# Liquid-crystal phase shifter: how threshold and switching times respond to one change

## The question

A silicon waveguide is clad with a nematic liquid crystal held at 305 K, just below its clearing point. A voltage tilts the molecules and so shifts the optical phase. What happens to the threshold voltage, the turn-on time and the turn-off time if we

1. double the layer thickness,
2. double the drive voltage,
3. double the dielectric anisotropy,
4. double the elastic constant,
5. put an oxide between the layer and one electrode, or
6. warm the device by 2 K?

Each change is made alone, starting from the same reference device.

## Model and conventions

The nematic fills $0<z<d$ between two plane electrodes. Its director, the local mean molecular axis, is $(\cos\theta,0,\sin\theta)$, with a tilt $\theta(z,t)$ that is uniform along the layer. The premises are:

- Anchoring is strong and planar, without pretilt: $\theta=0$ at both faces.
- The nematic is an insulating dielectric with relative permittivities $\varepsilon_\perp$ across the director and $\varepsilon_\perp+\Delta\varepsilon$ along it, with $\Delta\varepsilon>0$. It has no flexoelectric polarization.
- $V$ is the rms value of an alternating voltage whose period is short compared with the response times. Units are SI.
- The director turns against a rotational viscosity $\gamma$, and the fluid does not flow.
- Tilts are small, and the torque is kept to first order in $\theta$.

## Threshold and time constants

The displacement field $D_z$ is uniform across the layer, so slices of the layer add as capacitors in series. With splay constant $K$ and bend constant $K_3$, the free energy per area at fixed voltage is

$$F=\frac12\int_0^d\left(K\cos^2\theta+K_3\sin^2\theta\right)(\partial_z\theta)^2\,dz-\frac{\varepsilon_0V^2}{2\displaystyle\int_0^d\frac{dz}{\varepsilon_\perp+\Delta\varepsilon\sin^2\theta}}.$$

To second order in $\theta$ the bend constant drops out:

$$F=F_0+\frac12\int_0^d\left[K(\partial_z\theta)^2-\varepsilon_0\Delta\varepsilon\,\frac{V^2}{d^2}\,\theta^2\right]dz.$$

Here $F_0$ belongs to the untilted layer. Balancing the viscous torque against $-\delta F/\delta\theta$ gives

$$\gamma\,\partial_t\theta=K\,\partial_z^2\theta+\varepsilon_0\Delta\varepsilon\,\frac{V^2}{d^2}\,\theta.$$

The modes that satisfy the anchoring are $\theta=a_n(t)\sin(n\pi z/d)$ with $n=1,2,\dots$ Each amplitude varies as $e^{r_nt}$, where

$$r_n=\frac{\varepsilon_0\Delta\varepsilon V^2-n^2\pi^2K}{\gamma d^2}.$$

The mode $n=1$ has the largest $r_n$: it is the first to grow and the last to decay. Setting $r_1=0$ gives the threshold, and setting $V=0$ gives the relaxation time $\tau_0=-1/r_1$:

$$V_{\rm th}=\pi\sqrt{\frac{K}{\varepsilon_0\Delta\varepsilon}},\qquad \tau_0=\frac{\gamma d^2}{\pi^2K}.$$

Above threshold a small nonzero initial tilt grows with the time constant $\tau_g=1/r_1$:

$$\tau_g=\frac{\gamma d^2}{\varepsilon_0\Delta\varepsilon V^2-\pi^2K}=\frac{\tau_0}{w-1},\qquad w=\left(\frac{V}{V_{\rm th}}\right)^2.$$

Turn-off is thus driven by the elastic torque, and turn-on by the excess of the electric torque over the elastic torque.

## From tilt to optical phase

Let the waveguide be straight along $x$, lossless and reciprocal, with one nondegenerate guided mode reaching into the nematic. It is taken to disturb neither the alignment nor the driving field. The reflection $x\to-x$ turns $\theta$ into $-\theta$ and the forward wave into the backward wave. Reciprocity gives both waves the same propagation constant, so the phase shift is even in $\theta$.

For a tilt in the mode $n=1$, the leading term is $\Delta\varphi=Ca_1^2$, with $C$ taken as nonzero. The phase therefore grows with time constant $\tau_g/2$ and decays with $\tau_0/2$. A change that multiplies a tilt time by some factor multiplies the phase time by the same factor.

## Reference device

All numbers below belong to a model nematic. At $T_0$ = 305 K its assumed parameters are $K$ = 4.0 × 10⁻¹² N, $\Delta\varepsilon$ = 10, $\varepsilon_\perp$ = 7 and $\gamma$ = 0.04 Pa s. The assumed thickness is 2 µm, and the drive is 2 V.

These give $V_{\rm th}$ = 0.668 V, $\tau_0$ = 4.05 ms and $\tau_g$ = 0.508 ms, with $w$ = 8.97. Within the small-tilt range, a tenfold rise of the phase shift takes $(\tau_g/2)\ln 10$ = 0.585 ms, and a tenfold fall takes $(\tau_0/2)\ln 10$ = 4.67 ms. From here on, $w$ denotes this reference value.

## Predictions by reasoning

**1. Thickness doubled.** At fixed voltage the electric and elastic torques both scale as $1/d^2$. Their balance is unchanged, so the threshold stays put. Both torques are a quarter as strong against the same viscosity, so both times grow fourfold.

**2. Voltage doubled.** The threshold and the field-free relaxation do not involve the drive. The electric torque quadruples while the opposing elastic torque stays fixed, so their difference more than quadruples. The growth time is multiplied by $(w-1)/(4w-1)$, which is below 1/4.

**3. Anisotropy doubled.** The same electric torque now needs a voltage lower by $\sqrt2$, and the threshold falls by that factor. Relaxation is unaffected. The growth time is multiplied by $(w-1)/(2w-1)$, which is below 1/2.

**4. Splay constant doubled.** The restoring torque doubles, so the threshold rises by $\sqrt2$ and $\tau_0$ halves. The same torque opposes turn-on, so $\tau_g$ lengthens by $(w-1)/(w-2)$, provided $w>2$. The two times move in opposite directions.

**5. Oxide in series.** An oxide of thickness $h$ and relative permittivity $\varepsilon_{\rm ox}$ adds $h/\varepsilon_{\rm ox}$ to the integral in the denominator of the electric energy. In the second-order term this replaces $V$ by $V/q$, where

$$q=1+\frac{\varepsilon_\perp h}{\varepsilon_{\rm ox}d}.$$

The threshold at the electrodes rises by $q$, and $\tau_0$ is unchanged. For $q^2<w$ the growth time is multiplied by $q^2(w-1)/(w-q^2)$, which exceeds $q^2$. Assumed values $h$ = 1 µm and $\varepsilon_{\rm ox}$ = 4 give $q$ = 1.88.

**6. Warming.** Temperature acts on $K$, $\Delta\varepsilon$ and $\gamma$ together. Define the orientational order relative to its value at $T_0$, and an activation factor:

$$s=\left(\frac{T^*-T}{T^*-T_0}\right)^{\beta},\qquad A=\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

We assume $K\propto s^2$, $\Delta\varepsilon\propto s$ and $\gamma\propto sA$ up to an assumed clearing point of 308 K. The further assumed parameters are $T^*$ = 309 K, $\beta$ = 0.2 and $E_a$ = 0.3 eV. Relative to the reference device,

$$V_{\rm th}\to\sqrt s\,V_{\rm th},\qquad \tau_0\to\frac As\,\tau_0,\qquad \tau_g\to A\,\frac{w-1}{w-s}\,\tau_g.$$

Warming lowers both $s$ and $A$, so the threshold falls and turn-on gets faster. For turn-off the loss of order competes with the faster activated motion:

$$\frac{d\ln\tau_0}{dT}=\frac{\beta}{T^*-T}-\frac{E_a}{k_BT^2}.$$

At $T_0$ the first term is 5 % per kelvin and the second is 3.74 % per kelvin. The first is larger, and the gap widens with temperature. Turn-off therefore gets slower, although the viscosity falls.

## Results by calculation

Each row follows from inserting the changed parameters into the formulas for $V_{\rm th}$, $\tau_0$ and $\tau_g$.

| Change | $V_{\rm th}$ (V) | $\tau_0$ (ms) | $\tau_g$ (ms) | $\tau_g$ over its reference value |
|---|---|---|---|---|
| Reference | 0.668 | 4.05 | 0.508 | 1 |
| 1. Thickness doubled | 0.668 | 16.2 | 2.03 | 4 |
| 2. Voltage doubled | 0.668 | 4.05 | 0.116 | 0.229 |
| 3. Anisotropy doubled | 0.472 | 4.05 | 0.239 | 0.470 |
| 4. Splay constant doubled | 0.944 | 2.03 | 0.581 | 1.14 |
| 5. Oxide in series | 1.25 | 4.05 | 2.61 | 5.14 |
| 6. Warmed by 2 K | 0.623 | 4.32 | 0.464 | 0.914 |

The oxide slows turn-on more than doubling the thickness does. The reference drive ceases to exceed threshold when $q=\sqrt w$, that is, at $h=(\varepsilon_{\rm ox}d/\varepsilon_\perp)(\sqrt w-1)$ = 2.28 µm.

Warming lowers the threshold by 6.7 %, shortens $\tau_g$ by 8.6 % and lengthens $\tau_0$ by 6.6 %. The sign of the last effect depends on the starting temperature. The slope of $\ln\tau_0$ increases with $T$ and vanishes where $\beta k_BT^2=E_a(T^*-T)$, so the model's turn-off is fastest at 303.7 K. Below that temperature, a small warming shortens both times.

The plot below shows $V_{\rm th}$, $\tau_0$ and $\tau_g$, each divided by its value at $T_0$ = 305 K, up to the clearing point of 308 K, with the thickness held at 2 µm and the drive at 2 V. The threshold and the turn-on time fall throughout. The turn-off time passes through a shallow minimum 1.3 K below $T_0$ and then rises ever more steeply, as the loss of order outweighs the faster activated motion.

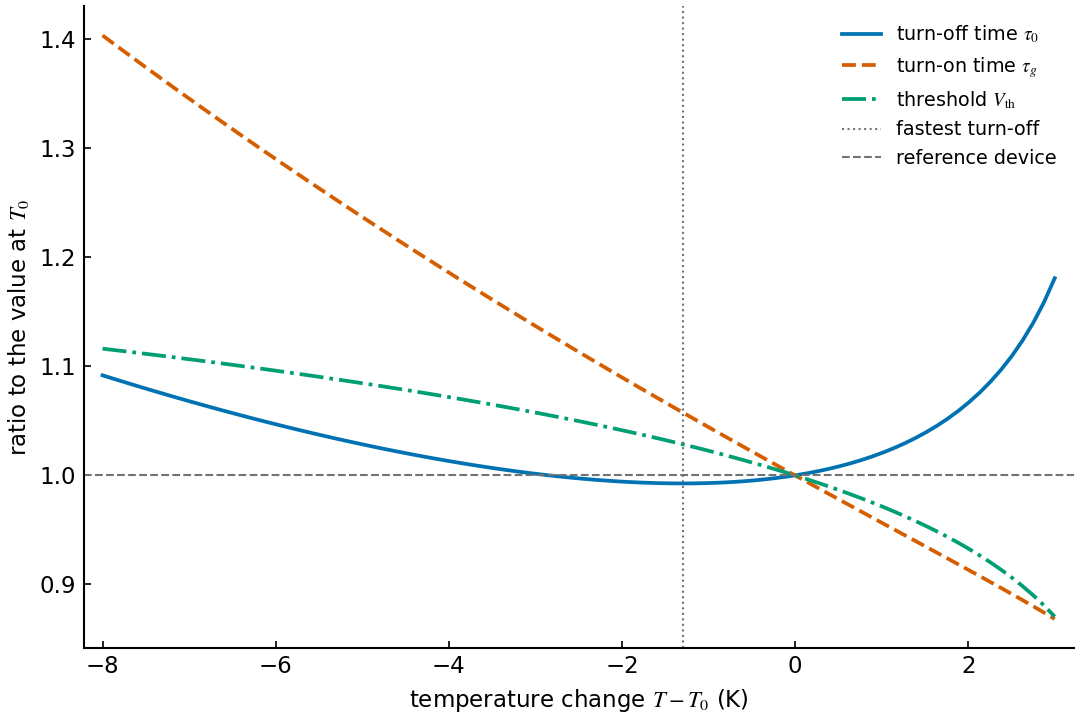

Doubling the splay constant halves the turn-off time at the cost of a turn-on time longer by 14 %. Raising the drive to $\sqrt2\,V$ = 2.83 V as well restores the reference value of $V/V_{\rm th}$, and both times are then half those of the reference device.